# Where does the 1/6 in the hydrogen time lag $L^2/(6D)$ come from?

## Question

I am modelling the anneal of a thin-film transistor in which a thin SiO₂ etch-stop layer separates hydrogen-rich SiNₓ from the oxide-semiconductor channel. For a barrier of thickness $L$, the hydrogen dose per area that reaches the channel at late times is supposed to be $C_0(Dt/L-L/6)$, a straight line that crosses zero at $t=L^2/(6D)$.

I replaced the barrier by a single grid point in its middle, with grid spacing $L/2$, and got $L^2/(8D)$ instead. What is the smallest model that gives the 1/6 exactly, and why does it work? And does the intercept mean that no hydrogen gets through before that time?

## Answer

One storage site is enough, provided it carries two-thirds of the barrier's capacity. Your grid gives it one-half, and that turns the 1/6 into 1/8.

### Premises

The barrier occupies $0\le x\le L$, with the nitride at $x=0$ and the channel at $x=L$. The model rests on four premises.

1. Hydrogen moves as a single species with a constant diffusivity $D$, without drift, trapping or reaction. Its concentration obeys $\partial_tC=D\,\partial_x^2C$, and the flux $J=-D\,\partial_xC$ is positive towards the channel.
2. The nitride holds $C(0,t)=C_0$ for $t>0$. Here $C_0$ is the mobile concentration just inside the SiO₂.
3. The channel is a perfect sink: $C(L,t)=0$.
4. The barrier starts free of hydrogen: $C(x,0)=0$.

The transmitted dose per area is $Q(t)=\int_0^tJ(L,t')\,dt'$. The time lag $t_{\rm lag}$ is the time at which the late-time asymptote of $Q$ crosses zero.

### The model with one storage site

Put sites at $x_0=0$, $x_1=L/2$ and $x_2=L$. A site with concentration $c_i$ holds $w_ic_i$ atoms per area, so its capacity $w_i$ is a length. Neighbouring sites exchange the flux $D(c_i-c_{i+1})/(L/2)$.

Fix the three capacities by requiring the sites to have the same total capacity, first moment and second moment as the uniform layer. This means $\sum_iw_ix_i^m=\int_0^Lx^m\,dx$ for $m=0,1,2$, or

$$w_0+w_1+w_2=L,\qquad \frac{w_1}{2}+w_2=\frac L2,\qquad \frac{w_1}{4}+w_2=\frac L3 .$$

The solution is the set of Simpson weights,

$$w_0=w_2=\frac L6,\qquad w_1=\frac{2L}{3}.$$

The end sites are pinned at $c_0=C_0$ and $c_2=0$, which leaves one unknown. Its balance is

$$w_1\frac{dc_1}{dt}=\frac{2D}{L}(C_0-c_1)-\frac{2D}{L}c_1 .$$

With $c_1(0)=0$ the solution is

$$c_1(t)=\frac{C_0}{2}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{w_1L}{4D}.$$

Integrating the outgoing flux $2Dc_1/L$ gives the one-site dose

$$Q_1(t)=\frac{DC_0}{L}\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

Its asymptote crosses zero at $t=\tau$. Your grid has $w_1=L/2$ and hence $\tau=L^2/(8D)$. With $w_1=2L/3$,

$$\boxed{Q_1(t)=C_0\left(\frac{Dt}{L}-\frac L6\right)+\frac{C_0L}{6}\,e^{-6Dt/L^2},\qquad t_{\rm lag}=\frac{L^2}{6D}} \tag{1}$$

No smaller chain will do: without an interior site the flux is $DC_0/L$ from the start, and the lag is zero.

### The general statement

Multiply the diffusion equation by $x$, integrate over the barrier by parts, and insert the boundary values:

$$\frac{d}{dt}\int_0^LxC\,dx=D\big[x\,\partial_xC\big]_0^L-D\big[C\big]_0^L=-LJ(L,t)+DC_0 .$$

The barrier starts empty, so integration over time gives

$$Q(t)=\frac{DC_0}{L}\,t-\frac1L\int_0^LxC(x,t)\,dx . \tag{2}$$

At late times $C$ tends to the steady profile $C_0(1-x/L)$, and the last term tends to $C_0L/6$, one-third of the steady hydrogen inventory $C_0L/2$. The asymptote and its intercept are therefore

$$Q_{\rm line}(t)=C_0\left(\frac{Dt}{L}-\frac L6\right),\qquad t_{\rm lag}=\frac{1}{DL}\int_0^Lx(L-x)\,dx=\frac{L^2}{6D}. \tag{3}$$

Both agree with the one-site result (1).

### Why one site reproduces it

Take any chain $0=x_0<x_1<\dots<x_N=L$ with positive capacities and the same pinned ends. The link fluxes are $J_i=D(c_i-c_{i+1})/(x_{i+1}-x_i)$, and the interior sites obey $w_i\dot c_i=J_{i-1}-J_i$. Summation by parts gives

$$\frac{d}{dt}\sum_{i=1}^{N-1}w_ix_ic_i=\sum_{i=0}^{N-1}J_i\,(x_{i+1}-x_i)-LJ_{N-1}=DC_0-LJ_{N-1}.$$

Since $J_{N-1}$ is the flux into the channel, (2) holds for the chain with the integral replaced by a weighted sum.

In the steady state all links carry the same flux, so $c_i=C_0(1-x_i/L)$. Deviations $\delta_i$ from this state vanish at the ends and die out in the interior, because $\sum_iw_i\delta_i^2$ falls at the rate $2D\sum_i(\delta_i-\delta_{i+1})^2/(x_{i+1}-x_i)$. The lag of the chain is thus

$$t_{\rm lag}=\frac{1}{DL}\sum_iw_i\,x_i(L-x_i). \tag{4}$$

This is a quadrature formula for the integral in (3). The integrand $x(L-x)$ is quadratic, so **any capacities that reproduce the first and second moments of the layer give $L^2/(6D)$ exactly**. The Simpson weights meet that condition.

For a uniform grid with $x_i=iL/N$ and interior capacities $L/N$, the sum (4) is

$$t_{\rm lag}=\frac{L^2}{6D}\left(1-\frac1{N^2}\right).$$

Your result is the case $N=2$, and such a grid falls short of $L^2/(6D)$ for every finite $N$.

### What happens before the asymptote

With $s=Dt/L^2$, separation of variables gives the continuum profile

$$C(x,t)=C_0\left[1-\frac xL-\frac2\pi\sum_{n=1}^\infty\frac{\sin(n\pi x/L)}{n}\,e^{-n^2\pi^2s}\right].$$

Inserting it into (2) and using $\int_0^Lx\sin(n\pi x/L)\,dx=(-1)^{n+1}L^2/(n\pi)$ yields

$$Q(t)=C_0L\left[s-\frac16+\frac{2}{\pi^2}\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2s}\right]. \tag{5}$$

The series alternates and its terms decrease in size, so

$$0<Q-Q_{\rm line}<\frac{2}{\pi^2}\,C_0L\,e^{-\pi^2Dt/L^2}. \tag{6}$$

This bound gives "late" a definite meaning. At $t=3t_{\rm lag}$ its right side is 0.44 % of $Q_{\rm line}$, and that fraction falls at later times.

The one-site model and the continuum approach their common line at different rates: $6D/L^2$ in (1), and $\pi^2D/L^2$ for the slowest term of (5).

Hydrogen does get through before the intercept. At $t=t_{\rm lag}$ the line is zero, while (5) gives $Q$ = 0.0390 $C_0L$. The one-site model gives $Q_1=C_0L/(6e)$ = 0.0613 $C_0L$ at that time.

The approach of the doses (1) and (5) to their common line (3) is plotted in units of $C_0L$ against $t/t_{\rm lag}$, so the curves hold for any $L$, $D$ and $C_0$. Both doses are already positive where the line crosses zero, and the one-site dose lies above the continuum dose and joins the line more slowly. Your grid, with $w_1=L/2$, reaches the same slope but stays above the line, because its asymptote crosses zero earlier, at $L^2/(8D)$.

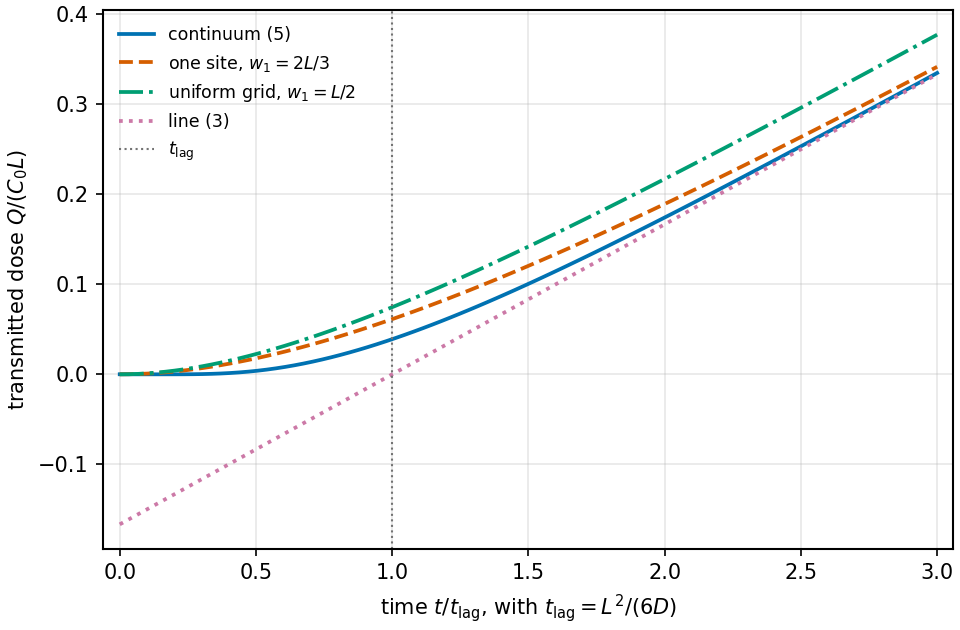

### Numbers

Take a model etch-stop layer with $L$ = 30 nm, an assumed diffusivity $D$ = 1.0 × 10⁻¹⁵ cm²/s at the anneal temperature, and an assumed source-side concentration $C_0$ = 1.0 × 10²⁰ cm⁻³. The values that follow belong to this model.

The steady flux is $DC_0/L$ = 3.33 × 10¹⁰ cm⁻² s⁻¹, and the dose offset is $C_0L/6$ = 5.00 × 10¹³ cm⁻². The lag is 1500 s, against 1125 s for your grid.

| $t/t_{\rm lag}$ | Line (3), cm⁻² | One site (1), cm⁻² | Continuum (5), cm⁻² |
|---|---|---|---|
| 1/2 | −2.50 × 10¹³ | 5.33 × 10¹² | 1.15 × 10¹² |
| 1 | 0 | 1.84 × 10¹³ | 1.17 × 10¹³ |
| 2 | 5.00 × 10¹³ | 5.68 × 10¹³ | 5.23 × 10¹³ |
| 3 | 1.00 × 10¹⁴ | 1.02 × 10¹⁴ | 1.00 × 10¹⁴ |
| 6 | 2.50 × 10¹⁴ | 2.50 × 10¹⁴ | 2.50 × 10¹⁴ |

The one-site dose exceeds the continuum dose by a factor of 4.6 at half the lag, but by just 0.048 % at six times the lag.

An anneal of 3600 s lasts 2.4 lags. It delivers 7.12 × 10¹³ cm⁻² according to (5), while the line gives 7.00 × 10¹³ cm⁻².

Doubling the thickness quadruples the lag to 6000 s, so the same anneal now ends before the intercept. The line is negative there, and the dose follows from (5) as 4.73 × 10¹² cm⁻². The doubling halves the steady flux, yet it lowers the dose of this anneal by a factor of 15.